# Exit-face angle for the silicon carbide wafer

Hi Tomasz,

Please polish the exit face 30° from upright, undercut, so that the leaked light meets it squarely. The same face will serve both oxide thicknesses. An upright face would trap the beam: at index 2.6, total internal reflection begins 23° from the normal.

The angle comes from a model calculation, which links two rates you could measure separately on a real guide: how fast the guide dims along its length, seen from above, and how fast the light brightens with depth in the wafer. It does brighten, because deeper light left the guide farther back, where the guide was brighter. In a clear wafer it keeps that intensity along its straight path.

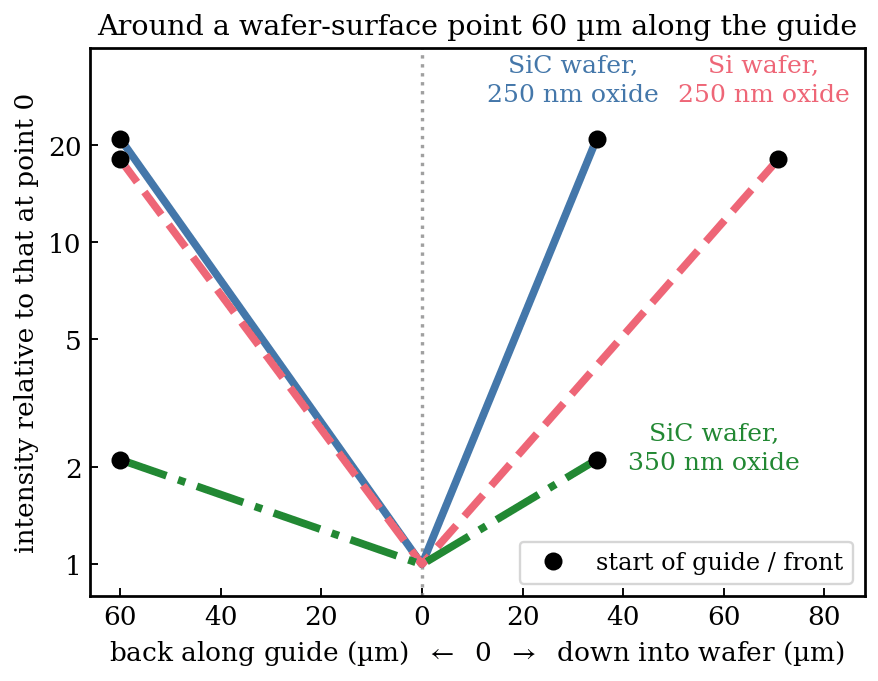

So points of equal height on the two arms of one line belong to the same ray. Take the black dots on the solid blue line: the ray starts 60 µm back and arrives about 35 µm down, so

$$\tan\theta \approx \frac{35}{60}, \qquad \theta \approx 30^\circ,$$

where $\theta$ is the angle between ray and guide inside the wafer. Any other height on the blue line gives the same ratio.

Now compare the right-hand dots of the blue and green lines. The thicker oxide cuts the loss per micrometre about fourfold, but look at what it does to the depth of the dot. That is why one face is enough.

If you switch to silicon, you'll need a new face. On the left, the dashed line almost follows the blue one, so a loss measurement would barely tell the wafers apart. The depth of its right-hand dot, divided by 60 µm, gives you the tangent of the new angle.

The model assumes 0.8 eV light in a wide, slab-like guide on a wafer that doesn't absorb. Real depth profiles will carry diffraction ripples, so if you check the angle on a sample, fit the brightening over a range of depths.

Best,
Leilani